# Margin comments on symmetry under Löwdin orthogonalisation: the d shell of bcc Fe

**Comment 1. The premises in full.**
Iron is taken as body-centred cubic (compiled entry, Sha 2006), with one atom per primitive cell. The crystal is a periodic block of $L\times L\times L$ cubic cells, so every space-group operation maps the block onto itself and all matrices are finite. The number of atoms is $N$.

Each site $\mathbf R$ carries five real, orthonormal d orbitals $\phi_{\mathbf R\mu}$:

- t$_{2g}$: $xy,\ yz,\ zx$
- e$_g$: $x^2-y^2,\ 3z^2-r^2$

All five share one radial function. The full set is linearly independent, so its overlap matrix $S_{ij}=\langle\phi_i|\phi_j\rangle$ is positive definite. Here $i$ stands for the pair $(\mathbf R,\mu)$. The Hamiltonian $\hat H$ acts on one spin channel, has no spin–orbit term, and commutes with every space-group operation.

An operation $g=\{p|\mathbf t\}$ acts on functions by $(\hat g\psi)(\mathbf r)=\psi(g^{-1}\mathbf r)$. This preserves integrals, so $\hat g$ is unitary.

**Comment 2. Why $D(g)$ is unitary.**
The operation carries an orbital at $\mathbf R$ to the site $g\mathbf R=p\mathbf R+\mathbf t$ and mixes it within the shell:

$$\hat g\,\phi_{\mathbf R\mu}=\sum_\nu \phi_{g\mathbf R,\nu}\,d_{\nu\mu}(p),\qquad\text{in short}\qquad \hat g\,\phi_j=\sum_i\phi_i D_{ij}(g).$$

The five orbitals of a site are an orthonormal basis of a space that $p$ maps onto the corresponding space of the new site. Hence $d(p)$ is unitary. $D(g)$ is a permutation of sites combined with $d(p)$, so it is unitary too. Overlaps between different sites play no part in this argument.

**Comment 3. From invariance to commutation.**
Unitarity of $\hat g$ gives

$$S_{ij}=\langle\hat g\phi_i|\hat g\phi_j\rangle=(D^\dagger SD)_{ij}.$$

Thus $S=D^\dagger SD$. Multiplying from the left by $D$ and using $DD^\dagger=1$ gives $DS=SD$. The second step needs a unitary $D$.

A counterexample shows that the condition matters. On one site take the basis $yz$ and $yz+zx$. A quarter turn about $z$ sends $yz\to-zx$ and $zx\to yz$, so

$$S=\begin{pmatrix}1&1\\1&2\end{pmatrix},\qquad D=\begin{pmatrix}1&2\\-1&-1\end{pmatrix}.$$

Here $D^\dagger SD=S$ holds, yet $DS\neq SD$.

**Comment 4. From $S$ to $S^{-1/2}$.**
Let $s_1,\dots,s_n$ be the distinct eigenvalues of $S$, all positive. Lagrange interpolation supplies a polynomial $P$ with $P(s_m)=s_m^{-1/2}$ for each $m$. In the eigenbasis of $S$ one reads off $P(S)=S^{-1/2}$, the positive root. A matrix that commutes with $S$ commutes with each power of $S$, hence with $P(S)$:

$$D\,S^{-1/2}=S^{-1/2}D .$$

**Comment 5. The Löwdin orbitals carry the same $D$.**
Define $\chi_j=\sum_i\phi_i(S^{-1/2})_{ij}$. Their overlap matrix is $S^{-1/2}SS^{-1/2}=1$. Write the orbitals as a row $\phi$, so that $\chi=\phi S^{-1/2}$. Then

$$\hat g\chi=\phi\,D\,S^{-1/2}=\phi\,S^{-1/2}D=\chi D .$$

Without the commutation one would have $\hat g\chi=\chi\,(S^{1/2}DS^{-1/2})$. That matrix is unitary, but it differs from $D$.

**Comment 6. What this means for matrix elements.**
Let $H_{ij}=\langle\phi_i|\hat H|\phi_j\rangle$ and $\tilde H=S^{-1/2}HS^{-1/2}$. Since $\hat H$ commutes with $\hat g$, the argument of Comment 3 gives $D^\dagger HD=H$. Therefore

$$D^\dagger\tilde HD=S^{-1/2}D^\dagger HD\,S^{-1/2}=\tilde H .$$

Written in blocks between sites, this reads

$$\tilde H_{g\mathbf R,g\mathbf R'}=d(p)\,\tilde H_{\mathbf R\mathbf R'}\,d(p)^\dagger ,$$

and $H$ obeys the same relation. Every zero and every equality that the space group imposes on $H$ is thus imposed on $\tilde H$.

For the on-site block take the operations that fix the site, the cubic group $O_h$. The t$_{2g}$ and e$_g$ sets are inequivalent irreducible representations, each occurring once. Schur's lemma then makes $\tilde H_{\mathbf R\mathbf R}$ a number $\varepsilon_t$ on t$_{2g}$, a number $\varepsilon_e$ on e$_g$, and zero between them.

**Comment 7. The same statement at fixed $\mathbf k$.**
Use Bloch sums $\Phi_{\mathbf k\mu}=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\phi_{\mathbf R\mu}$. This is a unitary change of basis. Bloch sums of different $\mathbf k$ are orthogonal, so $S$ splits into $5\times5$ blocks $S(\mathbf k)$, and $S^{-1/2}$ into the blocks $S(\mathbf k)^{-1/2}$.

For bcc, with the origin on an atom, $\mathbf t$ is a lattice vector. Inserting $\mathbf R'=p\mathbf R+\mathbf t$ gives

$$\hat g\Phi_{\mathbf k\mu}=e^{-ip\mathbf k\cdot\mathbf t}\sum_\nu\Phi_{p\mathbf k,\nu}d_{\nu\mu}(p),\qquad S(p\mathbf k)=d(p)S(\mathbf k)d(p)^\dagger .$$

The phase cancels in the overlap. So $d(p)$ commutes with $S(\mathbf k)$ when $p\mathbf k$ equals $\mathbf k$ up to a reciprocal lattice vector. For other $p$, it links the blocks of two wave vectors. The same polynomial argument, applied to both blocks, gives $S(p\mathbf k)^{-1/2}=d(p)S(\mathbf k)^{-1/2}d(p)^\dagger$, and hence $\tilde H(p\mathbf k)=d(p)\tilde H(\mathbf k)d(p)^\dagger$.

**Comment 8. Bond matrices for a two-centre model.**
Let overlap and Hamiltonian couple nearest neighbours, and let each bond have full axial symmetry, including mirror planes through its axis. The bond matrix is then diagonal in the angular momentum $|m|$ about the bond:

$$B=B_\sigma P_0+B_\pi P_1+B_\delta P_2 .$$

Here $B$ stands for the overlap $s$ or the Hamiltonian $h$. For the bond along $[111]$, the functions $3Z^2-r^2$, $ZX$ and $ZY$ with $Z\parallel[111]$ fix the projectors. In the order $xy,yz,zx,x^2-y^2,3z^2-r^2$ their unit vectors are

$$\frac{(1,1,1,0,0)}{\sqrt3},\qquad \frac{(0,-1,1,2,0)}{\sqrt6},\qquad \frac{(2,-1,-1,0,-2\sqrt3)}{3\sqrt2}.$$

The first spans $P_0$, the other two span $P_1$, and $P_2=1-P_0-P_1$. The diagonal elements follow:

| | $P_0$ | $P_1$ | $P_2$ |
|---|---|---|---|
| each t$_{2g}$ orbital | 1/3 | 2/9 | 4/9 |
| each e$_g$ orbital | 0 | 2/3 | 1/3 |

Half turns about the cubic axes produce three more bond directions, with $B\to d_xBd_x$ and likewise for $y$ and $z$. Inversion produces the other four directions and leaves $B$ unchanged, because d functions are even.

**Comment 9. Which rules are inherited, and which need not be.**
The theorem covers rules that follow from the space group. A degeneracy that rests on more than that can be lost.

Put the energy zero at a common on-site level of all five orbitals, so $H$ has no on-site block. Write $S=1+s$. To first order in $s$, $S^{-1/2}=1-s/2$ and

$$\tilde H=H-\tfrac12(sH+Hs).$$

On one site, the sum runs over the eight neighbours. The matrices $s$ and $h$ of a bond share the projectors and commute, so the block is $-\sum_{\text{bonds}}s\,h$. The diagonal elements tabulated in Comment 8 give

$$\varepsilon_t-\varepsilon_e=-\frac83\left(s_\sigma h_\sigma-\frac43s_\pi h_\pi+\frac13s_\delta h_\delta\right).$$

When the bracket is nonzero, the fivefold level splits into t$_{2g}$ and e$_g$ at this order. The cubic labels survive, while the degeneracy of a full l = 2 shell does not.

**Comment 10. Numerical illustration.**
Take the two-centre model of Comment 8 on the bcc lattice of Fe, with the energy zero of Comment 9. The following parameters are assumed:

| | $\sigma$ | $\pi$ | $\delta$ |
|---|---|---|---|
| overlap $s$ | 0.05 | −0.03 | 0.005 |
| Hamiltonian $h$ (eV) | −0.6 | 0.3 | −0.05 |

No eigenvalue of a bond overlap exceeds $s_\sigma$ in magnitude. Eight bonds contribute at most 0.40 to $S(\mathbf k)-1$, which is below 1, so $S(\mathbf k)$ is positive definite at every $\mathbf k$.

Choose $\mathbf k=(\pi/2a)(1,1,0)$, where $a$ is the cubic lattice constant. The phases $\mathbf k\cdot\mathbf R$ are $\pm\pi/2$ for the four bonds along $\pm[111]$ and $\pm[\bar1\bar11]$, whose contributions cancel in pairs. They are 0 for the other four. Hence

$$S(\mathbf k)=1+2(d_xsd_x+d_ysd_y),\qquad H(\mathbf k)=2(d_xhd_x+d_yhd_y).$$

Two mirrors leave $\mathbf k$ fixed. The mirror $x\leftrightarrow y$ exchanges $yz$ and $zx$ and reverses $x^2-y^2$. The mirror $z\to-z$ reverses $yz$ and $zx$. Consequently $x^2-y^2$ couples to no other orbital, $xy$ may couple to $3z^2-r^2$, and $yz$ and $zx$ form a block with equal diagonal elements:

$$S:\begin{pmatrix}u&w\\w&u\end{pmatrix},\qquad H:\begin{pmatrix}e&f\\f&e\end{pmatrix},$$

$$u=1+4\left(\frac{s_\sigma}3+\frac{2s_\pi}9+\frac{4s_\delta}9\right),\qquad w=-4\left(\frac{s_\sigma}3-\frac{s_\pi}9-\frac{2s_\delta}9\right).$$

The elements $e$ and $f$ follow by replacing $s$ with $h$ and dropping the 1. This gives $u$ = 1.049, $w$ = −0.0756, $e$ = −0.622 eV and $f$ = 0.889 eV.

The combinations $yz\pm zx$ diagonalise both matrices, with energies $(e\pm f)/(u\pm w)$. Half their sum and half their difference are the Löwdin elements:

$$\tilde H_{yz,yz}=\tilde H_{zx,zx}=\frac{eu-fw}{u^2-w^2},\qquad \tilde H_{yz,zx}=\frac{fu-ew}{u^2-w^2}.$$

For contrast, apply Gram–Schmidt orthogonalisation: normalise $yz$, then subtract from $zx$ its part along $yz$ and normalise the remainder. The diagonal elements become $e/u$ and

$$\frac eu+\frac{2w(ew-fu)}{u(u^2-w^2)},$$

and the off-diagonal element is $(fu-ew)/(u\sqrt{u^2-w^2})$.

| element (eV) | original $H$ | Löwdin | Gram–Schmidt |
|---|---|---|---|
| $yz,yz$ | −0.622 | −0.535 | −0.593 |
| $zx,zx$ | −0.622 | −0.535 | −0.477 |
| $yz,zx$ | 0.889 | 0.809 | 0.807 |

Both orthogonal bases give the same two energies, 0.274 eV and −1.34 eV. The Löwdin basis keeps the equality demanded by the mirror $x\leftrightarrow y$. The Gram–Schmidt basis separates the two diagonal elements by 0.117 eV, although the mirror exchanges the original orbitals.

The factor $\lambda$, which multiplies all three bond overlaps $s_\sigma$, $s_\pi$ and $s_\delta$, is varied in the plot of the diagonal elements, at the same $\mathbf k$ and with $h_\sigma$ = −0.6 eV, $h_\pi$ = 0.3 eV and $h_\delta$ = −0.05 eV held fixed. All elements start from the common value −0.622 eV at $\lambda=0$. As the overlap grows, the two Löwdin elements shift together on a single curve, while the two Gram–Schmidt elements move apart on either side of it.

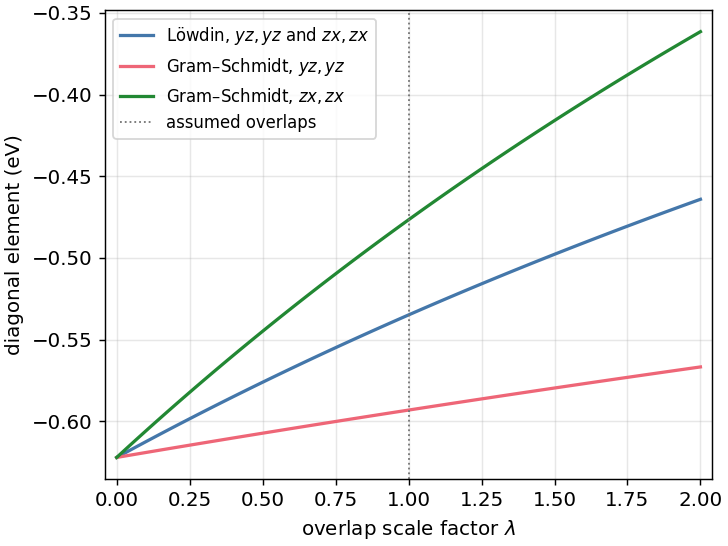

The remaining $2\times2$ block, $xy$ with $3z^2-r^2$, has unequal diagonal elements. For a positive definite $2\times2$ matrix $M$, the Cayley–Hamilton theorem gives

$$M^{1/2}=\frac{M+\sqrt{\det M}\,1}{\sqrt{\operatorname{tr}M+2\sqrt{\det M}}}.$$

With the inverse of this root, the allowed t$_{2g}$–e$_g$ element goes from 0.539 eV in $H$ to 0.552 eV in $\tilde H$. The elements forbidden by the mirrors remain zero.